Dear colleague,

The first derivation in this letter is wrong, and so is the answer it reaches. It aims at a density-fitting formula for two-electron integrals over a kernel other than the Coulomb one, and it fails through a single sign. I shall then show you the symptom, locate the faulty line, mend the derivation and evaluate the error for an $f^2$ integral in a model of ethene.

\section*{Conventions and model}

I use atomic units, with lengths in bohr. Orbitals and auxiliary functions are real, finite combinations of Gaussians with polynomial prefactors. For a kernel $K$ that depends on the distance $r_{12}$ between two electrons, write
\begin{equation}
(\rho|K|\sigma)=\int\!\!\int \rho(\mathbf r_1)\,K(r_{12})\,\sigma(\mathbf r_2)\,d^3r_1\,d^3r_2 .
\label{form}
\end{equation}
This form is symmetric and linear in each argument. We want $I=(\rho|K|\sigma)=(ab|K|cd)$, where $\rho=\phi_a\phi_b$ and $\sigma=\phi_c\phi_d$ are orbital products. Two kernels occur: the Coulomb kernel $v=1/r_{12}$, and the square of the F12 correlation factor, which I take as
\begin{equation}
f=-\frac{e^{-\gamma r_{12}}}{\gamma},\qquad f^2=\frac{e^{-2\gamma r_{12}}}{\gamma^2},\qquad \gamma>0 .
\label{factor}
\end{equation}
With the convention $\hat K(k)=\int K(r)\,e^{-i\mathbf k\cdot\mathbf r}d^3r$, their Fourier transforms are
\begin{equation}
\hat v=\frac{4\pi}{k^2},\qquad \widehat{f^2}=\frac{16\pi}{\gamma\,(4\gamma^2+k^2)^2}.
\label{fourier}
\end{equation}
The convolution and Parseval theorems give
\begin{equation}
(\rho|K|\rho)=\int\frac{d^3k}{(2\pi)^3}\,\hat K(k)\,|\hat\rho(\mathbf k)|^2 .
\label{parseval}
\end{equation}
Both transforms are positive, so the form is positive definite for both kernels.

Each product is fitted with linearly independent auxiliary functions $A,B,\dots$, and repeated auxiliary indices are summed. The fit is $\tilde\rho=C^\rho_A A$ and its residual is $\delta_\rho=\rho-\tilde\rho$; likewise for $\sigma$. The coefficients minimise the Coulomb self-energy of the residual, $\epsilon_\rho=(\delta_\rho|v|\delta_\rho)$. Setting the derivative $-2(A|v|\delta_\rho)$ to zero gives
\begin{equation}
C^\rho_A=[J^{-1}]_{AB}\,(B|v|\rho),\qquad J_{AB}=(A|v|B),
\label{coeff}
\end{equation}
where $J$ is invertible because it is positive definite. From two- and three-index integrals over $K$ we can then build
\begin{equation}
\begin{array}{l}
T_1=(\tilde\rho|K|\sigma)=C^\rho_A\,(A|K|\sigma),\\[2pt]
T_2=(\rho|K|\tilde\sigma)=(\rho|K|B)\,C^\sigma_B,\\[2pt]
T_3=(\tilde\rho|K|\tilde\sigma)=C^\rho_A\,(A|K|B)\,C^\sigma_B .
\end{array}
\label{terms}
\end{equation}
We seek a combination of these that is \emph{robust}, meaning that its error has no term linear in the residuals.

My model of ethene keeps the bonding $\pi$ orbital. The molecular plane is $x=0$, and the carbon atoms lie on the $z$ axis at $z=\pm\ell/2$, with an assumed distance $\ell=2.5$ bohr. Define the distributions of unit charge
\begin{equation}
D_{\zeta,z_0}(\mathbf r)=2\zeta\left(\frac{\zeta}{\pi}\right)^{3/2}x^2\,e^{-\zeta[x^2+y^2+(z-z_0)^2]} .
\label{dist}
\end{equation}
Each carbon carries one normalised $p_x$ Gaussian $\chi_\pm$ of exponent $p/2$, with an assumed $p=0.8$ bohr$^{-2}$. Then $\chi_\pm^2=D_{p,\pm\ell/2}$ and $\chi_+\chi_-=S\,D_{p,0}$, where the overlap is $S=e^{-p\ell^2/4}=0.287$. The orbital $\phi_\pi=(\chi_++\chi_-)/\sqrt{2(1+S)}$ has the density
\begin{equation}
\rho_\pi=\frac{D_{p,-\ell/2}+2S\,D_{p,0}+D_{p,\ell/2}}{2(1+S)} .
\label{density}
\end{equation}
The test integral has $\rho=\sigma=\rho_\pi$ and $K=f^2$, with an assumed $\gamma=1.0$ bohr$^{-1}$. I use three auxiliary sets. Set 1 consists of $D_{q,\pm\ell/2}$, with an assumed $q=1.0$ bohr$^{-2}$. Set 2 adds $D_{q,0}$ at the bond midpoint. Set 3 consists of the three functions in Eq.~(\ref{density}), so that it spans $\rho_\pi$. All numbers below belong to this model and are not properties of the real molecule.

\section*{The wrong attempt}

Consider the interaction of the two residuals,
\begin{equation}
E=(\delta_\rho|K|\delta_\sigma)=(\rho-\tilde\rho\,|K|\,\sigma-\tilde\sigma).
\label{resid}
\end{equation}
It is bilinear in the residuals, so a formula that omits $E$ and nothing else is robust. The attempt multiplies out the right-hand side and attaches a minus sign to every term that contains a fit:
\begin{equation}
E=I-T_1-T_2-T_3\qquad\mbox{(wrong)}.
\label{badline}
\end{equation}
Solving for $I$ and omitting $E$ gives the estimate
\begin{equation}
I\approx W=T_1+T_2+T_3\qquad\mbox{(wrong)}.
\label{badresult}
\end{equation}
For the ethene model with set 1, the integrals given in the last section yield $T_1=T_2=0.03034$ bohr$^2$ and $T_3=0.03199$ bohr$^2$. The wrong answer is therefore $W=0.09268$ bohr$^2$.

This expression has the right dimension, is linear in each orbital product, and is unchanged when $\rho$ and $\sigma$ are exchanged. Those checks cannot expose the mistake, because $T_1+T_2+\lambda T_3$ passes them for any number $\lambda$.

\section*{The symptom}

Give the formula an input for which you know the answer. If the auxiliary set spans both products, the minimum of each residual self-energy is zero, so $\tilde\rho=\rho$ and $\tilde\sigma=\sigma$. Then $T_1=T_2=T_3=I$, and
\begin{equation}
W=3I\qquad\mbox{for vanishing residuals}.
\label{triple}
\end{equation}
A perfect fit returns three times the integral. In the model, set 3 gives $W=0.09065$ bohr$^2$, whereas the unfitted integral is $I=0.03022$ bohr$^2$. No residual is left to take the blame, so the fault lies in the algebra.

You can also see it with an incomplete set. Equation~(\ref{badline}) asserts that $W=I-E$. For $\rho=\sigma$, Eq.~(\ref{parseval}) makes $E$ non-negative, so $W$ could not exceed $I$. Yet set 1 gives $W/I=3.07$. The attempt thus assigns a negative self-interaction to a residual under a positive definite kernel, which is a contradiction.

\section*{The faulty line}

The fault is in Eq.~(\ref{badline}). Expand one argument at a time:
\begin{equation}
E=(\rho|K|\sigma-\tilde\sigma)-(\tilde\rho|K|\sigma-\tilde\sigma)=(I-T_2)-(T_1-T_3).
\label{expand}
\end{equation}
The term with two fits carries two minus signs, one from each residual. It therefore enters $E$ as $+T_3$, and it changes sign when we solve for $I$. The perfect fit confirms this independently: it turns $T_1+T_2+\lambda T_3$ into $(2+\lambda)I$, which for $I\neq0$ requires $\lambda=-1$.

\section*{The mended derivation}

Equation~(\ref{expand}) gives $I=T_1+T_2-T_3+E$. Omitting $E$ leaves the robust estimate
\begin{equation}
\tilde I=C^\rho_A\,(A|K|\sigma)+(\rho|K|B)\,C^\sigma_B-C^\rho_A\,(A|K|B)\,C^\sigma_B ,
\label{robust}
\end{equation}
whose error obeys
\begin{equation}
I-\tilde I=(\delta_\rho|K|\delta_\sigma).
\label{error}
\end{equation}
This identity uses bilinearity alone. It holds for any coefficients and any kernel for which the integrals exist, and the error vanishes as soon as either residual does.

To see how the linear errors cancel, collect them in $\Lambda=(\delta_\rho|K|\sigma)+(\rho|K|\delta_\sigma)$. Inserting $\tilde\rho=\rho-\delta_\rho$ and $\tilde\sigma=\sigma-\delta_\sigma$ into Eq.~(\ref{terms}) gives
\begin{equation}
T_1+T_2=2I-\Lambda,\qquad T_3=I-\Lambda+E .
\label{linear}
\end{equation}
Subtraction removes both the surplus copy of $I$ and the linear term. Addition keeps them:
\begin{equation}
W=3I-2\Lambda+E,\qquad W-I=2T_3-E .
\label{wrongerror}
\end{equation}
For $K=f^2$, neither $W/3$ nor $T_3$ by itself is therefore robust, since the linear term remains in both $W/3-I=(E-2\Lambda)/3$ and $T_3-I=E-\Lambda$.

The coefficients were optimised for $v$, so we still need to connect the quality of that fit with the error for $f^2$. From Eq.~(\ref{fourier}),
\begin{equation}
\frac{\widehat{f^2}}{\hat v}=\frac{4k^2}{\gamma\,(4\gamma^2+k^2)^2}
=\frac{1}{4\gamma^3}\left[1-\left(\frac{k^2-4\gamma^2}{k^2+4\gamma^2}\right)^2\right]\le\frac{1}{4\gamma^3}.
\label{ratio}
\end{equation}
Equation~(\ref{parseval}) then gives $(\delta_\rho|f^2|\delta_\rho)\le\epsilon_\rho/(4\gamma^3)$, and likewise for $\sigma$. The Cauchy--Schwarz inequality, which applies because the form is positive definite, yields
\begin{equation}
|I-\tilde I|\le\frac{\sqrt{\epsilon_\rho\,\epsilon_\sigma}}{4\gamma^3}\qquad(K=f^2).
\label{bound}
\end{equation}
The Coulomb fit thus minimises an upper bound on the error of the $f^2$ integral. Adding auxiliary functions cannot raise this bound, because the old fit remains available to the minimisation. For $\rho=\sigma$ we also have $E\ge0$, so that $\tilde I\le I$.

For $K=v$ the formula simplifies. Equation~(\ref{coeff}) states that $(A|v|\delta_\rho)=(A|v|\delta_\sigma)=0$ for every auxiliary function. The differences $T_1-T_3=(\tilde\rho|K|\delta_\sigma)$ and $T_2-T_3=(\delta_\rho|K|\tilde\sigma)$ then vanish, and the three terms collapse to one:
\begin{equation}
\tilde I=(\rho|v|A)\,[J^{-1}]_{AB}\,(B|v|\sigma)\qquad(K=v).
\label{collapse}
\end{equation}
The wrong formula gives three times this value with any auxiliary set. For $K=f^2$ the fit does not impose the corresponding orthogonality: in set 1, $T_1-T_3=-0.00165$ bohr$^2$. The terms of Eq.~(\ref{robust}) must then be kept separate.

\section*{The size of the error in the ethene model}

Every integral of the model follows from the one over a Gaussian kernel $e^{-\omega r_{12}^2}$. Take two distributions of exponents $\zeta$ and $\eta$, a distance $Z$ apart on the axis, and put $\Delta=\zeta\eta+\omega(\zeta+\eta)$. For the normalised Gaussians, each Cartesian direction contributes $\sqrt{\zeta\eta/\Delta}$, and the $z$ direction also contributes $e^{-\zeta\eta\omega Z^2/\Delta}$. The Gaussian weight in $x_1,x_2$ has the second moments
\begin{equation}
\langle x_1^2\rangle=\frac{\eta+\omega}{2\Delta},\qquad
\langle x_2^2\rangle=\frac{\zeta+\omega}{2\Delta},\qquad
\langle x_1x_2\rangle=\frac{\omega}{2\Delta}.
\label{moments}
\end{equation}
For a centred Gaussian weight, $\langle x_1^2x_2^2\rangle=\langle x_1^2\rangle\langle x_2^2\rangle+2\langle x_1x_2\rangle^2$, which here equals $(\Delta+3\omega^2)/(4\Delta^2)$. Including the prefactor $4\zeta\eta$ from Eq.~(\ref{dist}), we obtain
\begin{equation}
G(\omega)=(D_{\zeta,0}|e^{-\omega r_{12}^2}|D_{\eta,Z})
=\left(\frac{\zeta\eta}{\Delta}\right)^{5/2}\left(1+\frac{3\omega^2}{\Delta}\right)e^{-\zeta\eta\omega Z^2/\Delta}.
\label{gauss}
\end{equation}
Both kernels are superpositions of Gaussians,
\begin{equation}
\frac1r=\frac{2}{\sqrt\pi}\int_0^\infty e^{-t^2r^2}dt,\qquad
e^{-2\gamma r}=\frac{2}{\sqrt\pi}\int_0^\infty e^{-t^2-\gamma^2r^2/t^2}dt ,
\label{super}
\end{equation}
so the required integrals reduce to single quadratures:
\begin{equation}
\begin{array}{l}
\displaystyle (D_{\zeta,0}|v|D_{\eta,Z})=\frac{2}{\sqrt\pi}\int_0^\infty G(t^2)\,dt,\\[10pt]
\displaystyle (D_{\zeta,0}|f^2|D_{\eta,Z})=\frac{2}{\sqrt\pi\,\gamma^2}\int_0^\infty e^{-t^2}\,G(\gamma^2/t^2)\,dt .
\end{array}
\label{quadr}
\end{equation}
I evaluate these at $Z=0$, $\ell/2$ and $\ell$, solve Eq.~(\ref{coeff}), and assemble the three terms with the weights of Eq.~(\ref{density}). In the table, integrals are in bohr$^2$, and errors are signed deviations relative to $I=0.03022$ bohr$^2$.

\begin{center}
\begin{tabular}{ccccccc}
\hline
Set & $T_1=T_2$ & $T_3$ & $W$ (wrong) & Error of $W$ & $\tilde I$ (mended) & Error of $\tilde I$\\
\hline
1 & $0.03034$ & $0.03199$ & $0.09268$ & $206.7$\,\% & $0.02869$ & $-5.0$\,\%\\
2 & $0.03124$ & $0.03293$ & $0.09540$ & $215.7$\,\% & $0.02955$ & $-2.2$\,\%\\
3 & $0.03022$ & $0.03022$ & $0.09065$ & $200.0$\,\% & $0.03022$ & $0$\\
\hline
\end{tabular}
\end{center}

In every row the error of the wrong formula exceeds the integral itself. The mended formula falls short of $I$ by $E=0.00152$ bohr$^2$ in set 1 and by $0.00067$ bohr$^2$ in set 2. The Coulomb self-energies of the residuals are $0.00717$ and $0.00346$ hartree, so Eq.~(\ref{bound}) permits errors up to $0.00179$ and $0.00086$ bohr$^2$, respectively. Both shortfalls lie within their bounds.

Why does a bound built from the Coulomb kernel come so close to the error for $f^2$? The plot shows the integrands of Eq.~(\ref{parseval}) for $E$ and for $\epsilon_\rho/(4\gamma^3)$, integrated over the directions of $\mathbf k$, for the residual of set 1 with $\gamma=1.0$ bohr$^{-1}$, so that the areas under the curves are the error and its bound. By Eq.~(\ref{ratio}) the curves touch at $k=2\gamma$, and most of the residual's self-energy comes from wave numbers at which they differ little, which is why the error reaches 85\,\% of the bound.

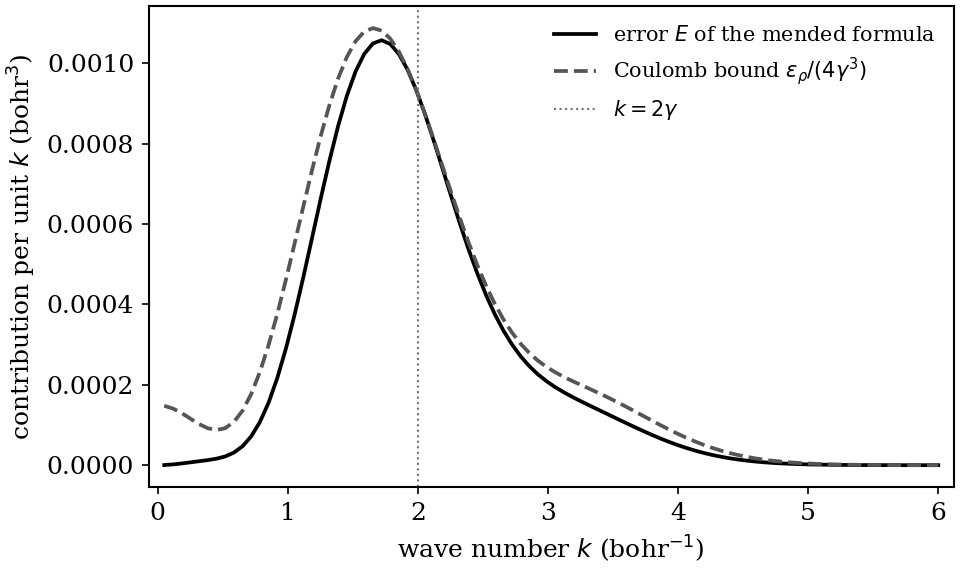

Finally, the test integral is the squared norm of the pair function $f(r_{12})\,\phi_\pi(\mathbf r_1)\,\phi_\pi(\mathbf r_2)$. If you normalised that function with the wrong value from set 2, its true squared norm would be $I/W=0.317$ instead of 1, and with a perfect fit it would be $1/3$. With the mended value it is $I/\tilde I=1.023$ in set 2, and 1 with a perfect fit.

Yours sincerely